\appendix
\section{Decomposition pressure of a binary nitride}
\label{app:nitride}

\subsection{Reaction, conventions and model film}

A binary nitride forms from its metal and nitrogen gas by
\begin{equation}
\mathrm{M(s)} + \frac{x}{2}\,\mathrm{N_2(g)} \rightarrow \mathrm{MN}_x\mathrm{(s)} .
\label{eq:formation}
\end{equation}
Let $g_{\mathrm{M}}$, $g_{\mathrm{MN}}$ and $g_{\mathrm{N_2}}$ be the standard molar Gibbs energies of the metal, the nitride and nitrogen gas at temperature $T$. The standard Gibbs energy of formation, per mole of $\mathrm{MN}_x$, is
\begin{equation}
\Delta G_{\mathrm f} = g_{\mathrm{MN}} - g_{\mathrm{M}} - \frac{x}{2}\,g_{\mathrm{N_2}} ,
\label{eq:definition}
\end{equation}
with the gas at the standard pressure $p^\circ=$ 100 kPa. A negative $\Delta G_{\mathrm f}$ means that the nitride has a lower Gibbs energy than the metal and standard nitrogen from which it forms.

Four premises hold throughout. The metal and the nitride are pure solids of fixed composition. Their molar Gibbs energies do not depend on pressure. Nitrogen is an ideal gas with partial pressure $p$. The competing states are the nitride on one side, and the metal with nitrogen gas on the other. The decomposition pressure $p_{\mathrm{dec}}$ is the nitrogen partial pressure at which metal, nitride and gas coexist in equilibrium.

The numerical case is a model mononitride barrier film, $x=1$, held at 1000 K in a vacuum chamber with a nitrogen partial pressure of 10⁻⁷ Pa. Its formation enthalpy $\Delta H_{\mathrm f}$ is assumed to be −300 kJ/mol and its formation entropy $\Delta S_{\mathrm f}$ is assumed to be −100 J/(mol K), both independent of temperature. Hence
\begin{equation}
\Delta G_{\mathrm f} = \Delta H_{\mathrm f} - T\,\Delta S_{\mathrm f} ,
\label{eq:gibbs}
\end{equation}
which gives −200 kJ/mol at the film temperature.

\subsection{A wrong attempt}

\textbf{The derivation in this subsection is wrong, and so is its answer.} It starts from the decomposition reaction,
\begin{equation}
\mathrm{MN}_x\mathrm{(s)} \rightarrow \mathrm{M(s)} + \frac{x}{2}\,\mathrm{N_2(g)} .
\label{eq:decomposition}
\end{equation}
The pure solids have unit activity, so the equilibrium constant contains the gas alone:
\begin{equation}
K_{\mathrm{dec}} = \left(\frac{p_{\mathrm{dec}}}{p^\circ}\right)^{x/2} .
\label{eq:constant}
\end{equation}
An equilibrium constant follows from a standard Gibbs energy, and the one at hand is $\Delta G_{\mathrm f}$. The attempt therefore writes
\begin{equation}
\ln K_{\mathrm{dec}} = -\frac{\Delta G_{\mathrm f}}{RT} \qquad \mbox{(wrong)} .
\label{eq:faulty}
\end{equation}
Taking the logarithm of Eq.~(\ref{eq:constant}) and solving for the pressure gives
\begin{equation}
p_{\mathrm{wrong}} = p^\circ \exp\left(-\frac{2\,\Delta G_{\mathrm f}}{xRT}\right) \qquad \mbox{(wrong)} .
\label{eq:wrongresult}
\end{equation}
For the model film this is 7.82 × 10²⁵ Pa, or $\log_{10}(p_{\mathrm{wrong}}/p^\circ)=$ 20.9. The nitrogen pressure in the chamber lies below this threshold, and the attempt concludes that the film decomposes into metal and nitrogen.

\subsection{The symptom}

The answer contradicts the definition of $\Delta G_{\mathrm f}$. Put the film under nitrogen at $p=p^\circ$. The Gibbs energy of reaction~(\ref{eq:formation}) is then $\Delta G_{\mathrm f}$ itself, which is negative for the model film. Metal and nitrogen lower their Gibbs energy by forming the nitride, so the nitride is stable at $p^\circ$ and its decomposition pressure must lie below $p^\circ$. Equation~(\ref{eq:wrongresult}) places it above $p^\circ$ for every negative $\Delta G_{\mathrm f}$.

A second symptom appears when two nitrides are compared. Let metals A and B form nitrides with nitrogen contents $x_{\mathrm A}$ and $x_{\mathrm B}$, and let the nitride of B be the more stable one per mole of nitrogen atoms:
\begin{equation}
\frac{\Delta G_{\mathrm f,B}}{x_{\mathrm B}} < \frac{\Delta G_{\mathrm f,A}}{x_{\mathrm A}} .
\label{eq:order}
\end{equation}
Moving one mole of nitrogen atoms from the nitride of A to metal B changes the Gibbs energy by the left side minus the right side of Eq.~(\ref{eq:order}), which is negative. Now let A and its nitride coexist with nitrogen gas at their decomposition pressure. Exchange of nitrogen between this pair and the gas leaves the Gibbs energy unchanged. Metal B therefore also lowers the Gibbs energy when it takes the nitrogen from that gas. The nitride of B is stable at the decomposition pressure of A, so its own decomposition pressure is the lower of the two.

Equation~(\ref{eq:wrongresult}) gives the opposite order. Table~\ref{tab:order} shows this for the model film and for a second model mononitride, whose Gibbs energy of formation at the same temperature is assumed to be −150 kJ/mol. The column headed ``mended'' uses the result derived below.

\begin{table}[h]
\caption{Decomposition pressures of two model mononitrides at 1000 K, given as $\log_{10}(p/p^\circ)$.}
\label{tab:order}
\begin{tabular}{lccc}
\hline
Nitride & $\Delta G_{\mathrm f}$ (kJ/mol) & mended & wrong \\
\hline
model film & −200 & -20.9 & 20.9 \\
second nitride & −150 & -15.7 & 15.7 \\
\hline
\end{tabular}
\end{table}

\subsection{The faulty line}

The fault is in Eq.~(\ref{eq:faulty}). The relation $\ln K=-\Delta_{\mathrm r}G^\circ/(RT)$ requires that $K$ and $\Delta_{\mathrm r}G^\circ$ refer to the same reaction, written in the same direction. The constant in Eq.~(\ref{eq:constant}) belongs to decomposition, whereas $\Delta G_{\mathrm f}$ belongs to formation. Reversing a reaction reverses the sign of its Gibbs energy, so the standard Gibbs energy of reaction~(\ref{eq:decomposition}) is $-\Delta G_{\mathrm f}$. The correct line contains two minus signs, which cancel:
\begin{equation}
\ln K_{\mathrm{dec}} = -\frac{(-\Delta G_{\mathrm f})}{RT} = \frac{\Delta G_{\mathrm f}}{RT} .
\label{eq:mendedline}
\end{equation}

\subsection{The mended derivation}

The following derivation starts from the Gibbs energy of the whole system and needs no equilibrium constant. Let $n_{\mathrm M}$ moles of metal be in contact with a nitrogen reservoir of $n_{\mathrm r}$ moles at fixed $T$ and $p$. The chemical potential of the ideal gas is
\begin{equation}
\mu_{\mathrm{N_2}} = g_{\mathrm{N_2}} + RT\ln\frac{p}{p^\circ} .
\label{eq:mu}
\end{equation}
When $\xi$ moles of nitride have formed, the total Gibbs energy is
\begin{equation}
G(\xi) = (n_{\mathrm M}-\xi)\,g_{\mathrm M} + \xi\,g_{\mathrm{MN}} + \left(n_{\mathrm r}-\frac{x\xi}{2}\right)\mu_{\mathrm{N_2}} .
\label{eq:total}
\end{equation}
Differentiation and Eq.~(\ref{eq:definition}) give
\begin{equation}
\frac{dG}{d\xi} = \Delta G_{\mathrm f} - \frac{x}{2}\,RT\ln\frac{p}{p^\circ} .
\label{eq:slope}
\end{equation}
The slope does not depend on $\xi$. If it is negative, $G$ is lowest when all the metal has become nitride, and the nitride is stable against its metal. If it is positive, the metal and free nitrogen are the stable state. Setting the slope to zero gives the boundary,
\begin{equation}
p_{\mathrm{dec}} = p^\circ \exp\left(\frac{2\,\Delta G_{\mathrm f}}{xRT}\right) ,
\label{eq:result}
\end{equation}
and the condition for a stable nitride is $p>p_{\mathrm{dec}}$. A negative $\Delta G_{\mathrm f}$ now gives $p_{\mathrm{dec}}<p^\circ$, and a lower $\Delta G_{\mathrm f}/x$ gives a lower decomposition pressure. Both symptoms are gone.

A sealed vessel gives the same pressure by a separate route. Let the vessel have volume $V$ and contain nitride but no gas at first, and let the volume of the solids be set to zero. Releasing $n$ moles of $\mathrm{N_2}$ turns $2n/x$ moles of nitride into metal. At fixed $T$ and $V$ the Helmholtz energy is minimal at equilibrium. The gas contributes $n\mu_{\mathrm{N_2}}-pV$ with $pV=nRT$, so the change from the initial state is
\begin{equation}
\Delta F(n) = n\left[-\frac{2\,\Delta G_{\mathrm f}}{x} + RT\ln\frac{nRT}{p^\circ V} - RT\right] .
\label{eq:helmholtz}
\end{equation}
Its derivative is
\begin{equation}
\frac{d\,\Delta F}{dn} = -\frac{2\,\Delta G_{\mathrm f}}{x} + RT\ln\frac{p}{p^\circ} ,
\label{eq:helmholtzslope}
\end{equation}
which vanishes at the pressure of Eq.~(\ref{eq:result}). The second derivative, $RT/n$, is positive, so this point is a minimum. The vessel reaches it if it holds enough nitride to supply the gas.

The temperature dependence follows from Eqs.~(\ref{eq:gibbs}) and~(\ref{eq:result}) with constant $\Delta H_{\mathrm f}$ and $\Delta S_{\mathrm f}$:
\begin{equation}
\frac{d\ln p_{\mathrm{dec}}}{dT} = -\frac{2\,\Delta H_{\mathrm f}}{xRT^2} .
\label{eq:vanthoff}
\end{equation}
For an exothermic formation the right side is positive, and the decomposition pressure rises with temperature. At a fixed nitrogen pressure $p$ the model film is therefore stable up to the temperature at which $p_{\mathrm{dec}}=p$,
\begin{equation}
T_{\mathrm{dec}} = \frac{\Delta H_{\mathrm f}}{\Delta S_{\mathrm f} + (xR/2)\ln(p/p^\circ)} .
\label{eq:tdec}
\end{equation}

\subsection{Size of the error for the model film}

At 1000 K, Eq.~(\ref{eq:result}) gives a decomposition pressure of 1.28 × 10⁻¹⁶ Pa. The nitrogen pressure in the chamber is higher by a factor of 7.82 × 10⁸, so the film is stable against its metal. The wrong attempt reached the opposite verdict.

The ratio of the two thresholds is
\begin{equation}
\frac{p_{\mathrm{wrong}}}{p_{\mathrm{dec}}} = \exp\left(-\frac{4\,\Delta G_{\mathrm f}}{xRT}\right) .
\label{eq:ratio}
\end{equation}
The exponent contains $4\,\Delta G_{\mathrm f}$ because the slip moves the logarithm of the pressure from one side of zero to the mirror point on the other. For the model film the error amounts to 41.8 powers of ten.

The same error can be stated as an energy. At the chamber pressure the Gibbs energy of decomposition per mole of nitride is
\begin{equation}
\Delta G_{\mathrm{dec}} = -\Delta G_{\mathrm f} + \frac{x}{2}\,RT\ln\frac{p}{p^\circ} .
\label{eq:drive}
\end{equation}
Its value is 85.1 kJ/mol, and the positive sign forbids spontaneous decomposition. With the sign of $\Delta G_{\mathrm f}$ reversed, the same expression gives −315 kJ/mol. The wrong value differs from the correct one by $2\,\Delta G_{\mathrm f}$, which is −400 kJ/mol.

The slip also removes the temperature limit of the film. Equation~(\ref{eq:tdec}) gives $T_{\mathrm{dec}}=$ 1396 K at the chamber pressure, which lies above the film temperature. Inserting Eq.~(\ref{eq:gibbs}) into Eq.~(\ref{eq:wrongresult}) gives instead
\begin{equation}
p_{\mathrm{wrong}} = p^\circ \exp\left(-\frac{2\,\Delta H_{\mathrm f}}{xRT} + \frac{2\,\Delta S_{\mathrm f}}{xR}\right) \qquad \mbox{(wrong)} .
\label{eq:wrongtemperature}
\end{equation}
Since $\Delta H_{\mathrm f}$ is negative, the first term in the exponent is positive at every temperature and tends to zero as $T$ grows. The wrong threshold therefore stays above $p^\circ\exp[2\,\Delta S_{\mathrm f}/(xR)]$, which is 3.57 × 10⁻⁶ Pa for the model film. This bound exceeds the nitrogen pressure in the chamber. The wrong formula thus declares the film unstable at every temperature, whereas Eq.~(\ref{eq:result}) makes it stable at every temperature below $T_{\mathrm{dec}}$.

The mended threshold rises with temperature and crosses the chamber pressure of 10⁻⁷ Pa at $T_{\mathrm{dec}}=$ 1396 K. The figure shows the thresholds of Eqs.~(\ref{eq:result}) and~(\ref{eq:wrongresult}) for the model film against temperature, with $x=1$, $\Delta H_{\mathrm f}=$ −300 kJ/mol and $\Delta S_{\mathrm f}=$ −100 J/(mol K) held fixed. The wrong threshold falls with temperature but remains above the chamber pressure over the whole range shown.

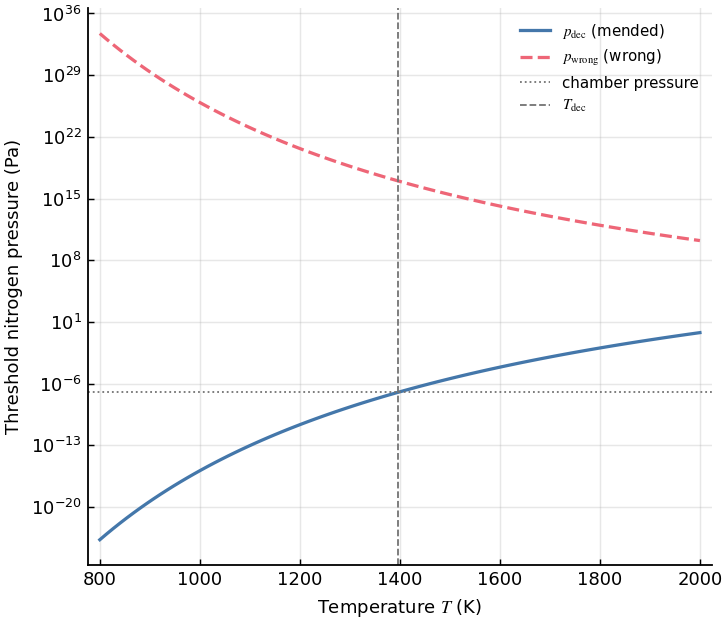

